Λ-CCSD(T) from a partitioning of the CCSD similarity-transformed Hamiltonian

1. Premises and conventions

|0⟩ is a closed-shell Hartree–Fock determinant built from real canonical spin orbitals with energies ε. Labels i, j, k are occupied, a, b, c virtual. Energies are counted from the Hartree–Fock energy, so

H = F + V.

F = Σ ε_p {p†p} is of order zero. V is the normal-ordered two-electron operator and is of order one. Braces mean normal order relative to |0⟩. Canonical orbitals diagonalise the Fock operator, so H has no further one-electron part. Since V is a normal-ordered two-electron operator, V|0⟩ contains double excitations alone.

An excited determinant is |μ⟩ = τ_μ|0⟩, with

F|μ⟩ = −D_μ|μ⟩, D_μ = Σ ε(emptied) − Σ ε(filled).

For a triple X this reads D_X = ε_i + ε_j + ε_k − ε_a − ε_b − ε_c. All D_μ are assumed non-zero.

Let T = T₁ + T₂ and H̄ = e^(−T) H e^T. Space q holds the singles and doubles, p = |0⟩ ⊕ q, and x holds the triples X. Quadruples and higher determinants are left out of the partitioned problem.

2. The CCSD right and left states

The CCSD equations are ⟨μ|H̄|0⟩ = 0 for μ in q, with E = ⟨0|H̄|0⟩. Hence |0⟩ is a right eigenvector of the block H̄_pp with eigenvalue E.

The left eigenvector with the same eigenvalue is ⟨L| = ⟨0|(1 + Λ), Λ = Λ₁ + Λ₂, where Λ de-excites. Its equations are

⟨0|H̄|μ⟩ + ⟨0|Λ(H̄ − E)|μ⟩ = 0, μ in q.

Since ⟨0|Λ|0⟩ = 0, the normalisation is ⟨L|0⟩ = 1. E is assumed to be a non-degenerate eigenvalue of H̄_pp.

3. Löwdin partitioning

In p ⊕ x the right eigenvalue problem with eigenvalue 𝓔 is

H̄_pp r_p + H̄_px r_x = 𝓔 r_p,
H̄_xp r_p + H̄_xx r_x = 𝓔 r_x.

The second line gives r_x = (𝓔 − H̄_xx)⁻¹ H̄_xp r_p. Insert this in the first line, multiply by ⟨L| from the left and use ⟨L|H̄_pp = E⟨L|:

(𝓔 − E)⟨L|r_p⟩ = ⟨L|H̄_px (𝓔 − H̄_xx)⁻¹ H̄_xp|r_p⟩.

Now scale both coupling blocks H̄_px and H̄_xp by g. At g = 0 the solution is r_p = |0⟩, 𝓔 = E. The couplings enter the p-space equation as a product, so r_p = |0⟩ + O(g²) and 𝓔 = E + O(g²), provided E − H̄_xx is invertible. To second order in the coupling,

ΔE = ⟨L|H̄_px (E − H̄_xx)⁻¹ H̄_xp|0⟩.   (A)

The left state enters whole. Its singles part Λ₁ and its doubles part Λ₂ therefore appear in the same expression.

4. A counting rule for H̄

The expansion of H̄ is H + [H,T] + ½[[H,T],T] + … . T contains quasiparticle creators alone, so each commutator must contract at least one quasiparticle annihilator of H.

Let a component of V raise the excitation level by m. It has 2 + m creators and 2 − m annihilators, with −2 ≤ m ≤ 2. It therefore survives at most 2 − m nested commutators. A nested commutator with T_n, T_n′, … raises the level by m + n + n′ + … .

F has m = 0 and one annihilator. It contributes F and [F,T], and [F,T_n] raises the level by n.

5. Orders of the amplitudes

To first order the doubles equation is ⟨μ|V|0⟩ − D_μ t_μ = 0, so T₂ starts at order one:

t_μ = ⟨μ|V|0⟩/D_μ.

For singles ⟨μ|V|0⟩ = 0, and the first source is [V,T₂]. T₁ therefore starts at order two.

On the left side, ⟨0|H̄|μ⟩ = ⟨0|V|μ⟩ for doubles, by the counting rule. Hence Λ₂ starts at order one with λ_μ = ⟨0|V|μ⟩/D_μ. For singles ⟨0|H̄|μ⟩ = ⟨0|[V,T₁]|μ⟩ is of order three, while ⟨0|Λ₂V|μ⟩ is of order two. Λ₁ therefore starts at order two.

6. The coupling elements

(i) ⟨X|H̄|0⟩ needs a level change of +3.
- One commutator: [V,T₂] with m = 1 is allowed. [V,T₁] would need m = 2, which has no annihilator left to contract.
- Two commutators: ½[[V,T₂],T₂] with m = −1 is allowed and is of order three. The mixed T₁, T₂ term is of order four.
- Each further commutator adds at least one order.
- [F,T] raises the level by one or two and does not contribute.

Thus ⟨X|H̄|0⟩ = ⟨X|[V,T₂]|0⟩ + O(3), and the leading term is of order two. Because V|0⟩ holds doubles alone, T₂V|0⟩ holds quadruples alone, so ⟨X|[V,T₂]|0⟩ = ⟨X|VT₂|0⟩.

(ii) ⟨0|H̄|X⟩ needs a level change of −3, so it vanishes.

(iii) ⟨0|Λ₁H̄|X⟩ needs −2. V alone can do this, so ⟨0|Λ₁H̄|X⟩ = ⟨0|Λ₁V|X⟩, of order three.

(iv) ⟨0|Λ₂H̄|X⟩ needs −1. V does this with m = −1, and [V,T₁] does it with m = −2. The first term is of order two, the second of order four.

(v) In the triples block, H̄_xx = −D_X on the diagonal plus terms of order one and higher, and E is of order two. Hence E − H̄_xx = D_X + O(1), where O(1) means order one in V.

7. The Λ-CCSD(T) correction

Keep ⟨L| whole and replace each element of H̄ in (A) by its leading term:

ΔE_Λ = Σ_X ⟨0|(Λ₁ + Λ₂)V|X⟩ ⟨X|[V,T₂]|0⟩ / D_X.   (B)

The sum runs over distinct triply excited determinants. In Møller–Plesset orders:

- Λ₂ part: 1 + 1 + 2 = 4. With first-order amplitudes it is the fourth-order triples energy.
- Λ₁ part: 2 + 1 + 2 = 5.

The two parts thus arise together in the coupling expansion, where ⟨L| is of order zero, but they start at different orders in V. Terms of fifth order have also been dropped: the one with ½[[V,T₂],T₂] in (i), and the one with V inside the triples block. Formula (B) is defined by the stated rule, and is not a complete fifth-order expression.

8. From Λ to T†: the (T) correction

Replacing Λ by T† in (B) gives

ΔE_(T) = Σ_X ⟨0|(T₁† + T₂†)V|X⟩ ⟨X|[V,T₂]|0⟩ / D_X,   (C)

which is the (T) correction to CCSD. To find where (B) and (C) part, compare Λ with T† order by order.

Through order two the right equations are

D_μ t_μ = ⟨μ|V|0⟩ + ⟨μ|VT₂|0⟩.

The term ⟨μ|T₂V|0⟩ of the commutator vanishes because it needs a quadruple. Terms with T₁ or with two factors T₂ are of order three or higher.

Through order two the left equations are

D_μ λ_μ = ⟨0|V|μ⟩ + ⟨0|Λ₂V|μ⟩.

Here EΛ and Λ₂[V,T] are of order three or higher. The term Λ₂[F,T₂] vanishes because [F,T₂] would lift μ above the doubles, and Λ₂[F,T₁] is of order three.

At order one, Λ₂ = T₂†, because V is Hermitian and real. Inserting this in the second-order terms makes them equal too. Hence

Λ − T† = O(3).

The third-order difference does not vanish in general. Take one double excitation with H = [[0, v],[v, Δ]], Δ > 0. The equations are

v + Δt − vt² = 0, so t = −2v/(Δ + √(Δ² + 4v²)),
v + λ(Δ − 2vt) = 0, so λ = −v/√(Δ² + 4v²).

Expansion gives t = −v/Δ + v³/Δ³ + … and λ = −v/Δ + 2v³/Δ³ + …, so λ − t = v³/Δ³ + … .

The amplitudes t and λ merge with the common first-order line −v/Δ at weak coupling and separate as the coupling grows, λ being the smaller in magnitude. Plotted are the two closed forms for this single double excitation against v/Δ, the only parameter on which they depend.

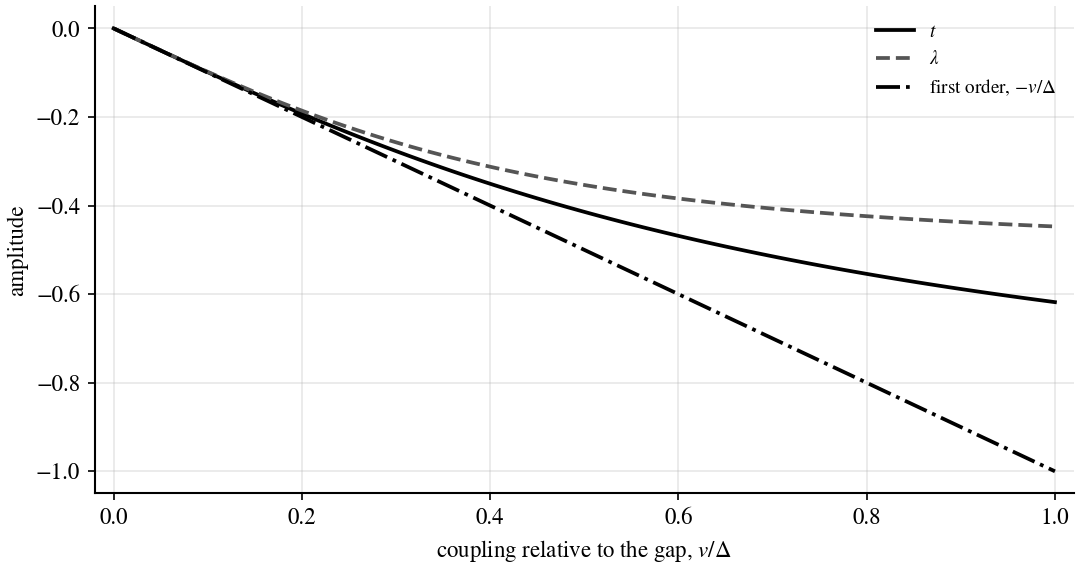

Subtracting (C) from (B),

ΔE_Λ − ΔE_(T) = Σ_X ⟨0|(Λ − T†)V|X⟩ ⟨X|[V,T₂]|0⟩ / D_X.

Its order is at least 3 + 1 + 2 = 6. The corrections agree through fifth order, and sixth order is the earliest at which they can differ.

9. Illustration: symmetric stretch of two O–H bonds

The system is a model of the two O–H bonds of H₂O. Four orthonormal functions are taken from the span of a double-zeta basis: one hydrogen function and one oxygen hybrid per bond. They hold four electrons; all other electrons are frozen. All energy parameters below are assumed, so the results are the model's.

The Fock matrix in these functions has
- diagonal elements +e for hydrogen and −e for oxygen, with assumed e = 2 eV;
- the element −b within each bond;
- the element −b′ between the two hybrids, with assumed b′ = 2 eV.

With x = r/r₀, the common bond length relative to its reference value, the stretch enters as b = b₀ exp[−κ(x − 1)], with assumed b₀ = 5 eV and κ = 1. The interaction is

V = U Σ_m (n_mα − ρ_m)(n_mβ − ρ_m), with assumed U = 8 eV,

where ρ_m = ⟨0|n_mα|0⟩ = ⟨0|n_mβ|0⟩. Each bracket is normal ordered, so V has no one-electron part and the Fock matrix is the Hartree–Fock one for every U.

Symmetric and antisymmetric combinations of the two bonds decouple. With g = b′/2, s₊ = √[b² + (e + g)²] and s₋ = √[b² + (e − g)²], the orbital energies are −g ∓ s₊ and +g ∓ s₋. The lower level of each pair is doubly occupied.

Two electrons of each spin in four orbitals give 6 × 6 determinants. In this space the CCSD equations were solved by Newton steps, Λ follows from the linear left equations, and (B) and (C) are finite sums. E_full is the lowest eigenvalue of H in the same determinants.

At x = 1, b = 5 eV:
- CCSD correlation energy: −1023.0 meV
- ΔE_Λ = −0.7137 meV, ΔE_(T) = −0.7688 meV
- E_CCSD − E_full = 0.677 meV
- the same difference after adding ΔE_Λ: −0.0363 meV
- after adding ΔE_(T): −0.0913 meV

At x = 1.5, b = 3.03 eV:
- CCSD correlation energy: −986.81 meV
- ΔE_Λ = −1.919 meV, ΔE_(T) = −2.288 meV
- E_CCSD − E_full = 2.02 meV
- the same difference after adding ΔE_Λ: 0.104 meV
- after adding ΔE_(T): −0.265 meV

The orders can be read off at x = 1. Since F does not depend on U, a term of order n in V scales as Uⁿ for small U. Lowering U from 0.04 eV to 0.02 eV gives the exponents

- Λ₂ part of (B): 4.00
- Λ₁ part of (B): 5.00
- ΔE_Λ − ΔE_(T): 6.00

They reproduce orders four, five and six. In this model the sixth-order difference is therefore non-zero, and Λ-CCSD(T) and CCSD(T) first differ at sixth order.